# Surface phase boundary under hydride and hydrogen

Two reconstructions A and B of the same III–V surface are in contact with their crystal and with a gas that holds the hydride $\mathrm{VH_3}$ and $\mathrm{H_2}$. Here V stands for the group V element and III for the group III element. The symbol $\Delta$ means B minus A, taken over equal areas. With $n=\Delta N_\mathrm{V}-\Delta N_\mathrm{III}$ the two phases coexist when

$$P_{\mathrm{VH_3}}^{\,n}\;P_{\mathrm{H_2}}^{\,(\Delta N_\mathrm{H}-3n)/2}=\exp\!\left(\frac{\Delta G^\circ}{kT}\right),\qquad P_i=\frac{p_i}{p^\circ}.$$

The premises are these:

- The gas is ideal, and surface, crystal and gas are in mutual equilibrium at temperature $T$.
- The free energies of crystal and surfaces depend on temperature alone.
- Domains are so large that the free energy of their edges is left out.
- No phase other than A and B is compared.

Each comment below takes up one phrase of this result, poses the question behind it and answers it.

## 1. "The hydride and hydrogen together set the group V potential"

**Problem.** Express the chemical potentials $\mu_\mathrm{H}$ and $\mu_\mathrm{V}$ of single atoms through the two partial pressures.

**Solution.** At fixed temperature an ideal gas obeys $d\mu=(kT/p)\,dp$. Integration from $p^\circ$ to $p_i$ gives

$$\mu_i=g_i^\circ+kT\int_{p^\circ}^{p_i}\frac{dp}{p}=g_i^\circ+kT\ln P_i ,$$

where $g_i^\circ$ is the Gibbs energy per molecule at the standard pressure. Equilibrium of $\mathrm{H_2}\rightleftharpoons 2\,\mathrm{H}$ requires

$$\mu_\mathrm{H}=\tfrac12\mu_{\mathrm{H_2}}=\tfrac12 g_{\mathrm{H_2}}^\circ+\tfrac12kT\ln P_{\mathrm{H_2}} .$$

Equilibrium of $\mathrm{VH_3}\rightleftharpoons \mathrm{V}+3\,\mathrm{H}$, with V and H exchanged at the surface, requires $\mu_{\mathrm{VH_3}}=\mu_\mathrm{V}+3\mu_\mathrm{H}$. Hence

$$\mu_\mathrm{V}=g_{\mathrm{VH_3}}^\circ-\tfrac32g_{\mathrm{H_2}}^\circ+kT\left(\ln P_{\mathrm{VH_3}}-\tfrac32\ln P_{\mathrm{H_2}}\right).$$

A hydride molecule brings three hydrogen atoms along with its group V atom. Their potential has to be subtracted, and this is the origin of the $3n$ in the hydrogen exponent. At fixed hydride pressure, more hydrogen lowers $\mu_\mathrm{V}$.

## 2. "With $n=\Delta N_\mathrm{V}-\Delta N_\mathrm{III}$"

**Problem.** Three atom numbers differ between the phases, yet $\Delta N_\mathrm{V}$ and $\Delta N_\mathrm{III}$ enter the pressure exponents through their difference. Show why, and show what happens when the crystal is not in equilibrium with the gas.

**Solution.** A surface that exchanges atoms with reservoirs minimises its grand potential. Let $F$ be the free energy of the slab under a chosen surface area. Then

$$\Delta\Omega=\Delta F-\Delta N_\mathrm{III}\,\mu_\mathrm{III}-\Delta N_\mathrm{V}\,\mu_\mathrm{V}-\Delta N_\mathrm{H}\,\mu_\mathrm{H}.$$

Equilibrium with the crystal ties the first two potentials together: $\mu_\mathrm{III}+\mu_\mathrm{V}=g_\mathrm{b}$, the bulk Gibbs energy per formula unit. Eliminating $\mu_\mathrm{III}$ leaves

$$\Delta\Omega=\Delta F-\Delta N_\mathrm{III}\,g_\mathrm{b}-n\,\mu_\mathrm{V}-\Delta N_\mathrm{H}\,\mu_\mathrm{H}.$$

Each group III atom that B holds in excess can be drawn from the crystal as one formula unit, which also delivers one group V atom. The gas then has to supply the remaining $\Delta N_\mathrm{V}-\Delta N_\mathrm{III}=n$ group V atoms.

The depth at which the counting of atoms begins is a free choice. Put $M$ further formula units of bulk crystal under B. Then $\Delta F$ grows by $Mg_\mathrm{b}$, both $\Delta N_\mathrm{III}$ and $\Delta N_\mathrm{V}$ grow by $M$, and $n$ stays the same. The terms $Mg_\mathrm{b}$ and $-Mg_\mathrm{b}$ cancel, so $\Delta\Omega$ stays the same too.

Now let the gas be supersaturated, $\mu_\mathrm{III}+\mu_\mathrm{V}=g_\mathrm{b}+\sigma$ with $\sigma>0$. The same $M$ units change $\Delta\Omega$ by

$$Mg_\mathrm{b}-M(g_\mathrm{b}+\sigma)=-M\sigma .$$

The difference then depends on how much crystal is counted, and the condition $\Delta\Omega=0$ no longer defines one boundary. The boundary given above therefore belongs to $\sigma=0$.

## 3. "$\Delta G^\circ$ includes the bulk and gas reference terms"

**Problem.** Assemble the boundary, write $\Delta G^\circ$ out in full, and find which phase is stable on which side.

**Solution.** Insert the potentials of comment 1 into the $\Delta\Omega$ of comment 2. The terms without pressures are

$$\Delta G^\circ=\Delta F-\Delta N_\mathrm{III}\,g_\mathrm{b}-n\left(g_{\mathrm{VH_3}}^\circ-\tfrac32g_{\mathrm{H_2}}^\circ\right)-\tfrac12\Delta N_\mathrm{H}\,g_{\mathrm{H_2}}^\circ .$$

The terms with pressures are $-kT\,n\left(\ln P_{\mathrm{VH_3}}-\tfrac32\ln P_{\mathrm{H_2}}\right)$ and $-\tfrac12kT\,\Delta N_\mathrm{H}\ln P_{\mathrm{H_2}}$. With $m=(\Delta N_\mathrm{H}-3n)/2$ they combine to

$$\Delta\Omega=\Delta G^\circ-kT\ln Q,\qquad Q=P_{\mathrm{VH_3}}^{\,n}P_{\mathrm{H_2}}^{\,m}.$$

Coexistence over equal areas means $\Delta\Omega=0$, which is $Q=\exp(\Delta G^\circ/kT)$, the stated result. For larger $Q$ the difference is negative and B is stable. For smaller $Q$ phase A is stable.

Doubling the area doubles $n$, $m$ and $\Delta G^\circ$. Both sides of the boundary are then squared, and the pressures that satisfy it do not move. The area may thus be chosen freely, provided that it is the same for A and B.

## 4. "The exponents"

**Problem.** Obtain $n$ and $m$ from atom balance alone. Then find how the boundary responds to the total pressure and to the choice of $p^\circ$.

**Solution.** Let the change from A to B consume $a$ formula units of crystal, $b$ molecules of $\mathrm{H_2}$ and $c$ molecules of $\mathrm{VH_3}$, a negative number meaning release. Conservation of the three elements gives

$$a=\Delta N_\mathrm{III},\qquad a+c=\Delta N_\mathrm{V},\qquad 2b+3c=\Delta N_\mathrm{H}.$$

The solution is $c=n$ and $b=(\Delta N_\mathrm{H}-3n)/2=m$. The exponents are the numbers of gas molecules consumed, and $\Delta G^\circ$ is the standard Gibbs energy of this surface reaction.

Multiply all partial pressures by a factor $s$ at fixed composition. Then $Q$ is multiplied by $s^{\,n+m}$, where

$$n+m=\frac{\Delta N_\mathrm{H}-n}{2}$$

is the net number of gas molecules consumed. If it is positive, a higher total pressure favours B.

The same sum governs a change of standard pressure from $p^\circ$ to $p'$. Each relative pressure is multiplied by $p^\circ/p'$, so the boundary keeps its place in absolute pressure when

$$\Delta G'=\Delta G^\circ-(n+m)\,kT\ln\frac{p'}{p^\circ}.$$

A value of $\Delta G^\circ$ is therefore incomplete without its standard pressure, unless $n+m=0$.

## 5. "The slope of the boundary"

**Problem.** For $n\neq0$, the hydride pressure on the boundary is plotted as $\ln P_{\mathrm{VH_3}}$ against $1/T$ at fixed hydrogen pressure. Which energy does the slope contain?

**Solution.** Differentiate $n\ln P_{\mathrm{VH_3}}+m\ln P_{\mathrm{H_2}}=\Delta G^\circ/kT$ with respect to $1/T$. Since $d/d(1/T)=-T^2\,d/dT$,

$$\frac{d}{d(1/T)}\frac{\Delta G^\circ}{T}=\Delta G^\circ-T\frac{d\Delta G^\circ}{dT}=\Delta H^\circ .$$

The slope is

$$\frac{d\ln P_{\mathrm{VH_3}}}{d(1/T)}=\frac{\Delta H^\circ}{nk}.$$

It contains the reaction enthalpy of the chosen area divided by $n$, an enthalpy per hydride molecule. To recover the enthalpy per surface cell, the slope has to be multiplied by $nk$, and this requires the atom count of both reconstructions.

## 6. "Differing by so many atoms"

**Problem.** Take A as the hydrogen-covered (2×2) and B as the mixed-dimer (2×4) reconstruction of InP(001), with the following structural models. In A a complete P layer, paired into P–P dimers, lies on a complete In layer and carries hydrogen. In B one In–P dimer lies on a complete In layer. Find the hydrogen content of A from electron counting, check B in the same way, and obtain the atom differences.

**Solution.** The (2×2) cell covers 4 surface unit cells and the (2×4) cell covers 8. The common area is one (2×4) cell, so A enters with two (2×2) cells. The common substrate ends with the complete In layer of 8 atoms.

The premise of electron counting is that each bond and each P lone pair holds two electrons, while unbonded In orbitals stay empty. An In atom gives 3/4 electron to each of its four bulk bonds and a P atom gives 5/4.

*Phase A.* Eight P atoms each spend 5/2 electrons on two bonds to the substrate and keep 5/2. With $x$ hydrogen atoms, $20+x$ electrons are available. Each P atom uses one orbital in a dimer bond and has one left, which holds either a P–H bond or a lone pair. The four dimer bonds, $x$ P–H bonds and $8-x$ lone pairs need

$$2\cdot4+2x+2(8-x)=24$$

electrons. Hence $x=4$, one hydrogen atom per dimer.

*Phase B.* Eight In atoms each keep 3/2 electrons after two bonds downward, which makes 12. The dimer adds $3+5$, for a total of 20. The dimer bond takes 2, its four bonds to the In layer take 8, and the P lone pair takes 2. The remaining 8 electrons fill four In–In bonds within the layer. The layer offers 16 upward orbitals: 4 serve the dimer, 8 serve the In–In bonds and 4 stay empty. The count closes.

| Atoms above the common substrate, per (2×4) area | In | P | H |
|---|---|---|---|
| A, hydrogen-covered | 0 | 8 | 4 |
| B, mixed dimer | 1 | 1 | 0 |
| $\Delta$ = B − A | +1 | −7 | −4 |

It follows that $n=-7-1=-8$ and $m=(-4+24)/2=10$.

## 7. "InP(001) from hydrogen-covered (2×2) to mixed-dimer (2×4)"

**Problem.** Write the boundary for this pair and state what hydrogen does to it. Then evaluate it for a hydrogen pressure of 10000 Pa, a phosphine pressure of 100 Pa and $p^\circ$ = 100000 Pa. Use a model surface with these atom counts and $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$, where $\Delta H^\circ$ = 7 eV and $\Delta S^\circ$ = 5 meV/K per (2×4) area are assumed constants.

**Solution.** With $n=-8$ and $m=10$ the reaction of comment 4 reads

$$\mathrm{A}+\mathrm{InP(bulk)}+10\,\mathrm{H_2}\rightleftharpoons\mathrm{B}+8\,\mathrm{PH_3},$$

and the boundary is

$$P_{\mathrm{PH_3}}^{-8}P_{\mathrm{H_2}}^{10}=e^{\Delta G^\circ/kT}
\quad\Longleftrightarrow\quad
P_{\mathrm{PH_3}}=P_{\mathrm{H_2}}^{5/4}\,e^{-\Delta G^\circ/8kT}.$$

Above this phosphine pressure $Q$ is smaller than its boundary value, and the hydrogen-covered phase is stable. Below it the mixed-dimer phase is stable.

**The role of hydrogen.** Phase A contains hydrogen and B contains none, yet more hydrogen at fixed phosphine pressure favours B. Doubling the hydrogen pressure multiplies the phosphine pressure on the boundary by 2.38. The change to B releases 4 hydrogen atoms from the surface, but the 8 phosphine molecules formed need 24, so 20 are drawn from the gas. Leaving out the $3n$ would give the hydrogen exponent $-2$ in place of $10$ and reverse the trend.

**Total pressure.** Here $n+m=2$. At fixed composition a factor $s$ in total pressure changes $\Delta\Omega$ by $-2kT\ln s$, so compression favours the mixed dimer.

**Pressure at given temperature.** At 800 K the model has $\Delta G^\circ$ = 3 eV, and the boundary lies at a phosphine pressure of 24.4 Pa. The applied 100 Pa is higher, so the hydrogen-covered phase is stable. Its grand potential lies below that of the mixed dimer by

$$\Delta\Omega=\Delta G^\circ-kT\left(10\ln P_{\mathrm{H_2}}-8\ln P_{\mathrm{PH_3}}\right),$$

which is 0.778 eV per (2×4) area. At 950 K the boundary has moved to 181 Pa, above the applied pressure, and the mixed dimer is stable.

**Temperature at given pressures.** Setting $\Delta\Omega=0$ and solving for temperature gives

$$T^*=\frac{\Delta H^\circ}{\Delta S^\circ+k\left(10\ln P_{\mathrm{H_2}}-8\ln P_{\mathrm{PH_3}}\right)} .$$

For the stated pressures $T^*$ = 900 K. The denominator is positive, so $\Delta\Omega$ falls with temperature: the hydrogen-covered phase is stable below $T^*$ and the mixed dimer above it.

Phosphine pressure on the boundary is plotted against temperature for the stated hydrogen pressure of 10000 Pa and for pressures ten times lower and ten times higher, with $\Delta H^\circ$ = 7 eV and $\Delta S^\circ$ = 5 meV/K held fixed. The hydrogen-covered phase is stable above each curve and the mixed dimer below it, and the curve for the stated hydrogen pressure meets the applied phosphine pressure at $T^*$. More hydrogen shifts the whole boundary upward and so widens the region of the mixed dimer.

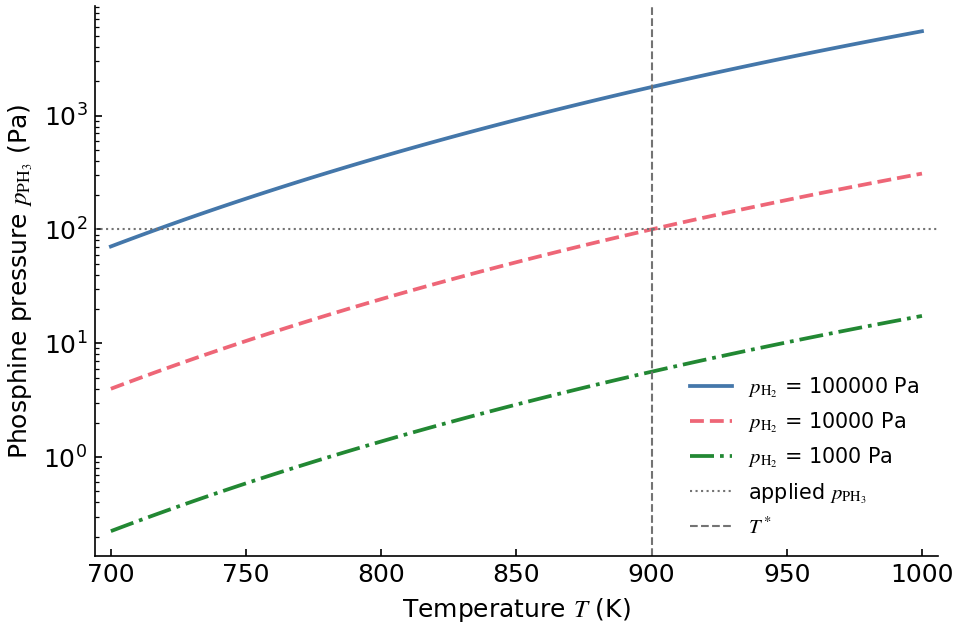

**Slope.** By comment 5, $\ln P_{\mathrm{PH_3}}$ on the boundary has the slope $-\Delta H^\circ/8k$ against $1/T$. The energy read from such a plot is 0.875 eV per phosphine molecule, one eighth of the enthalpy per (2×4) area.

**Standard pressure.** If the relative pressures were formed with $p'$ = 1 Pa, comment 4 would require $\Delta G'=\Delta G^\circ+2kT\ln(p^\circ/p')$. At 800 K this raises the value by 1.59 eV, while the boundary stays at 24.4 Pa.

The values of $\Delta H^\circ$ and $\Delta S^\circ$ are assumed, so these pressures, temperatures and energies belong to the model surface. The exponents $-8$ and $10$ follow from the structural models and the equilibrium premises, whatever the value of $\Delta G^\circ$.